\section*{Margin comments on the linearity assumption in super-CI for VBSCF}

\paragraph{On the conventions.}
All functions are real and $H$ is a fixed Hermitian Hamiltonian. The valence bond self-consistent field (VBSCF) function $\Psi=\sum_J c_J\Phi_J$ is a sum of structures built from nonorthogonal orbitals $\phi_i$. Each orbital is confined to its domain, a chosen set of basis functions $\chi_m$. The variables $z_a$ are the amplitudes of the allowed changes $\phi_i\to\phi_i+z_a\chi_m$ and the changes of the $c_J$, so that
\begin{equation}\label{eq:psi}
\Psi(z)=\Psi+\sum_a z_a\Psi_a+\frac12\sum_{a,b}z_az_b\Psi_{ab}+\dots
\end{equation}
For an orbital variable, $\Psi_a$ is the Brillouin state $\Psi(i\to m)$: replace $\phi_i$ by $\chi_m$ in one position at a time, and sum over positions and structures with the weights $c_J$. For two orbital variables, $\Psi_{ab}$ contains two replacements. Redundant variables are omitted, so $\Psi$ and the $\Psi_a$ are linearly independent. A constant factor makes $\langle\Psi|\Psi\rangle=1$ at $z=0$, where the energy is $E$. Define
\begin{equation}\label{eq:defs}
\begin{aligned}
g_a&=\langle\Psi|H-E|\Psi_a\rangle, & o_a&=\langle\Psi|\Psi_a\rangle,\\
B_{ab}&=\langle\Psi_a|H-E|\Psi_b\rangle, & T_{ab}&=\langle\Psi_a|\Psi_b\rangle,\\
C_{ab}&=\langle\Psi|H-E|\Psi_{ab}\rangle, & A&=B-go^{T}-og^{T}.
\end{aligned}
\end{equation}
The assumption examined here is that $\Psi(z)$ is linear in $z$.

\paragraph{On the theorem, which does not need linearity.}
The change $E(z)-E$ is the quotient of $\langle\Psi(z)|H-E|\Psi(z)\rangle$ and $\langle\Psi(z)|\Psi(z)\rangle$. The numerator is $2g^Tz+z^T(B+C)z+O(z^3)$ and the denominator is $1+2o^Tz+O(z^2)$. Division gives
\begin{equation}\label{eq:energy}
E(z)-E=2g^Tz\,(1-o^Tz)+z^T(A+C)z+O(z^3).
\end{equation}
Stationarity therefore means $g=0$. For the orbital variables this is the generalised Brillouin theorem,
\begin{equation}\label{eq:gbt}
\langle\Psi|H-E|\Psi(i\to m)\rangle=0
\qquad(\chi_m\text{ in the domain of }\phi_i).
\end{equation}
The functions $\Psi_{ab}$ do not appear in it. The Hamiltonian element itself equals $Eo_a$, so the overlap term must be kept for a Brillouin state that is not orthogonal to $\Psi$.

\paragraph{On where linearity enters.}
Super-CI (super configuration interaction) cuts Eq.~\eqref{eq:psi} after the linear term and diagonalises $H$ in the space of $\Psi$ and the $\Psi_a$. With the lowest eigenvalue written $E+\delta$ and its eigenvector $\Psi+\sum_a z_a\Psi_a$, the secular equations are
\begin{equation}\label{eq:secular}
g^Tz=\delta\,(1+o^Tz),\qquad g+Bz=\delta\,(o+Tz).
\end{equation}
The coefficients $z_a$ are then used as changes of the orbitals and of the $c_J$. This is where the assumption acts: rebuilding the structures from the new orbitals produces the whole of Eq.~\eqref{eq:psi}, whereas the diagonalisation optimised its linear part.

Subtracting $o$ times the first equation from the second gives
\begin{equation}\label{eq:reduced}
g\,(1+o^Tz)+Az=\delta\,(T-oo^T)z.
\end{equation}
Take $A$ positive definite and $g$ small. Then $z$ is of order $g$ and $\delta$ of order $g^2$, and the super-CI step is
\begin{equation}\label{eq:sci}
z_{\mathrm S}=-A^{-1}g+O(g^2).
\end{equation}

\paragraph{On the first correction.}
Without the assumption, the stationary point of Eq.~\eqref{eq:energy} lies at the Newton step $z_{\mathrm N}=-(A+C)^{-1}g$, up to terms of order $g^2$. Put $R=-A^{-1}C$, so that $A+C=A(1-R)$. If all eigenvalues of $R$ have modulus below one,
\begin{equation}\label{eq:corr}
z_{\mathrm N}=(1-R)^{-1}z_{\mathrm S}+O(g^2)
=z_{\mathrm S}+Rz_{\mathrm S}+R^2z_{\mathrm S}+\dots+O(g^2).
\end{equation}
The first correction is $Rz_{\mathrm S}$. It is of first order in $g$, like the step itself, so its relative size need not fall as the solution is approached.

The energy of the linear function is given by Eq.~\eqref{eq:energy} without $C$. The rebuilt function thus differs in energy from the super-CI eigenvalue by
\begin{equation}\label{eq:gap}
E(z_{\mathrm S})-(E+\delta)=z_{\mathrm S}^TCz_{\mathrm S}+O(z_{\mathrm S}^3).
\end{equation}

\paragraph{On what the iteration inherits.}
At $g=0$ the step vanishes, so the assumption does not move the solution. Let $e$ be the displacement of the variables from that solution. Equation~\eqref{eq:energy} gives $g=(A+C)e+O(e^2)$, hence $z_{\mathrm S}=-(1-R)e+O(e^2)$. The plain and the corrected step leave the errors
\begin{equation}\label{eq:rate}
e+z_{\mathrm S}=Re+O(e^2),\qquad
e+(1+R)z_{\mathrm S}=R^2e+O(e^2),
\end{equation}
with $R$ taken at the solution. A nonzero eigenvalue $r$ of $R$ with $|r|<1$ means linear convergence of that mode with ratio $r$, and the first correction turns the ratio into $r^2$.

At the solution, $(H-E)\Psi$ is orthogonal to the super-CI space. If every $\Psi_{ab}$ lies in that space, $C=0$ and the remaining error is $O(e^2)$. The correction therefore comes from the parts of the $\Psi_{ab}$ outside it.

\paragraph{On a model of the allyl cation.}
Two $\pi$ electrons move on carbons $k=1,2,3$, with atom 2 in the middle. Each atom carries two orthonormal functions $\chi_{k0},\chi_{k1}$, which form its domain. The one-electron Hamiltonian is diagonal on an atom, with levels $0$ and $\Delta$. Bonded atoms have overlaps $s_{\mu\nu}=s_{\nu\mu}$ and resonance integrals $-\gamma s_{\mu\nu}$; both vanish between atoms 1 and 3. The repulsion is defined in Mulliken form: a product of two basis functions places half of their overlap on the atom of each, and two such populations interact with strength $U$ on the same atom and zero otherwise. The assumed parameters are $\Delta=12$~eV, $\gamma=10$~eV, $U=8$~eV, $s_{00}=0.25$, $s_{01}=0.2$ and $s_{11}=0.3$. All numbers below belong to this model.

Write $[fh]=f(1)h(2)+h(1)f(2)$ for the spatial part of a singlet pair. The two structures are $[\phi_1\phi_2]$ and $[\phi_2\phi_3]$. We keep the mirror symmetry, which gives them equal coefficients, and set
\begin{equation}
\phi_1=\chi_{10}+x\chi_{11},\quad
\phi_2=\chi_{20}+y\chi_{21},\quad
\phi_3=\chi_{30}+x\chi_{31}.
\end{equation}
With $u_\mu=(\chi_{1\mu}+\chi_{3\mu})/\sqrt2$ and $\Theta_{\mu\nu}=[u_\mu\chi_{2\nu}]/\sqrt2$,
\begin{equation}\label{eq:allyl}
\Psi\propto\tfrac12\bigl([\phi_1\phi_2]+[\phi_2\phi_3]\bigr)
=\Theta_{00}+x\Theta_{10}+y\Theta_{01}+xy\,\Theta_{11}.
\end{equation}
The single second derivative is $\Psi_{xy}\propto\Theta_{11}$, which is linearly independent of $\Psi$, $\Psi_x$ and $\Psi_y$. The matrix elements are
\begin{equation}\label{eq:elements}
\begin{aligned}
\langle\Theta_{\mu\nu}|\Theta_{\rho\tau}\rangle
&=\delta_{\mu\rho}\delta_{\nu\tau}+2s_{\mu\tau}s_{\rho\nu},\\
\langle\Theta_{\mu\nu}|H|\Theta_{\rho\tau}\rangle
&=(\mu+\nu)\Delta\,\delta_{\mu\rho}\delta_{\nu\tau}-\kappa\,s_{\mu\tau}s_{\rho\nu},
\qquad \kappa=4\gamma-\tfrac34U.
\end{aligned}
\end{equation}
Each of the two one-electron exchange terms contributes $2\gamma$ to $\kappa$. The product $u_\mu\chi_{2\tau}$ has atomic populations $s_{\mu\tau}(1,2,1)/(2\sqrt2)$, which gives the repulsion $U(1+4+1)/8$. With $\sigma=s_{00}+s_{01}(x+y)+s_{11}xy$, the energy is
\begin{equation}
E(x,y)=\frac{\Delta(x^2+y^2+2x^2y^2)-\kappa\sigma^2}{\mathcal N},\qquad
\mathcal N=(1+x^2)(1+y^2)+2\sigma^2.
\end{equation}

\paragraph{On the step in this model.}
Equation~\eqref{eq:elements} is unchanged when the two indices of each $\Theta$ are exchanged, so an iteration begun at $x=y=0$ stays on the line $x=y=t$. On this line the modes $(1,\pm1)$ diagonalise both $A$ and $C$. With $A_\pm=A_{xx}\pm A_{xy}$ and $C_{xx}=C_{yy}=0$, the eigenvalues of $R$ are
\begin{equation}\label{eq:r}
r_\pm=\mp\frac{C_{xy}}{A_\pm},\qquad
C_{xy}=\frac{(2\Delta-E)t^2-(\kappa+2E)(s_{01}+s_{11}t)^2}{\mathcal N}.
\end{equation}
Put $z_{\mathrm S}=(w,w)$, $\eta=w/(1+2o_xw)$ and $M=T_{xx}+T_{xy}-2o_x^2$. Equations~\eqref{eq:secular} and \eqref{eq:reduced} become $\delta=2g_x\eta$ and $g_x+A_+\eta=2g_xM\eta^2$, with the lower root
\begin{equation}\label{eq:step}
\eta=\frac{-2g_x}{A_++\sqrt{A_+^2+8g_x^2M}},\qquad w=\frac{\eta}{1-2o_x\eta}.
\end{equation}

\paragraph{On the size of the correction.}
At $t=0$ the energy is $-1.889$~eV. The first diagonalisation gives the eigenvalue $-2.246$~eV, and the rebuilt function has the energy $-2.289$~eV. Their difference is $-0.043$~eV, of which the leading term $2C_{xy}w^2$ of Eq.~\eqref{eq:gap} supplies $-0.040$~eV.

The figure compares the energy of the linear function $\Theta_{00}+t(\Theta_{10}+\Theta_{01})$ with that of the rebuilt function, which also contains $t^2\Theta_{11}$, along $x=y=t$ for the parameters above. The curves share their value and slope at $t=0$ but differ in curvature. Super-CI finds the minimum of the linear function's energy, at $t_1=0.136$, and so stops short of the minimum for the rebuilt function, at $t_*=0.155$.

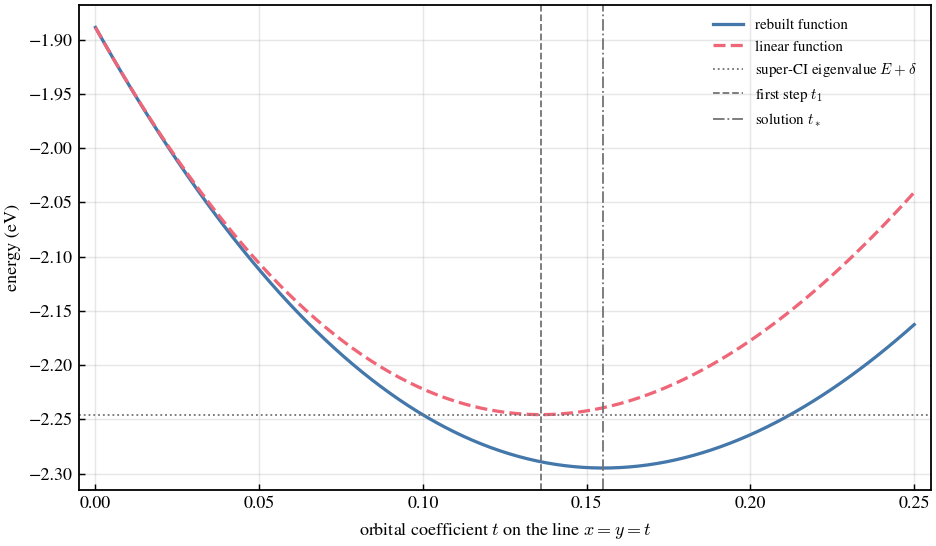

Equation~\eqref{eq:gbt} is satisfied at $t_*=0.155058$, where $E=-2.295$~eV. There $o_x=0.252$, so $\langle\Psi|H|\Psi_x\rangle=-0.579$~eV although $g_x=0$. At this point $A_+=8.75$~eV, $A_-=12.2$~eV and $C_{xy}=-0.922$~eV, giving
\begin{equation}
r_+=0.105,\qquad r_-=-0.0754.
\end{equation}
Both have modulus below one, so $A+C$ is positive definite and super-CI converges locally to this minimum in $x$ and $y$. The table follows the iteration from $t_0=0$, with $e_n=t_n-t_*$ and with $r_+$ evaluated at the current $t$ in the corrected step.

\begin{center}
\begin{tabular}{ccccc}
\hline
 & \multicolumn{2}{c}{step $w$} & \multicolumn{2}{c}{step $(1+r_+)w$}\\
$n$ & $t_n$ & $e_n/e_{n-1}$ & $t_n$ & $e_n/e_{n-1}$\\
\hline
1 & $0.135961$ & $0.1232$ & $0.150970$ & $0.0264$\\
2 & $0.153086$ & $0.1032$ & $0.155019$ & $0.0093$\\
3 & $0.154850$ & $0.1052$ & $0.155057$ & $0.0111$\\
\hline
\end{tabular}
\end{center}

The ratios approach $r_+$ and $r_+^2=0.0111$, as Eq.~\eqref{eq:rate} requires. Near the solution the super-CI step along $x=y$ covers the fraction $0.895$ of the remaining distance. The first correction lengthens it by $10.5$\,\%, and the whole series in Eq.~\eqref{eq:corr} by $11.8$\,\%.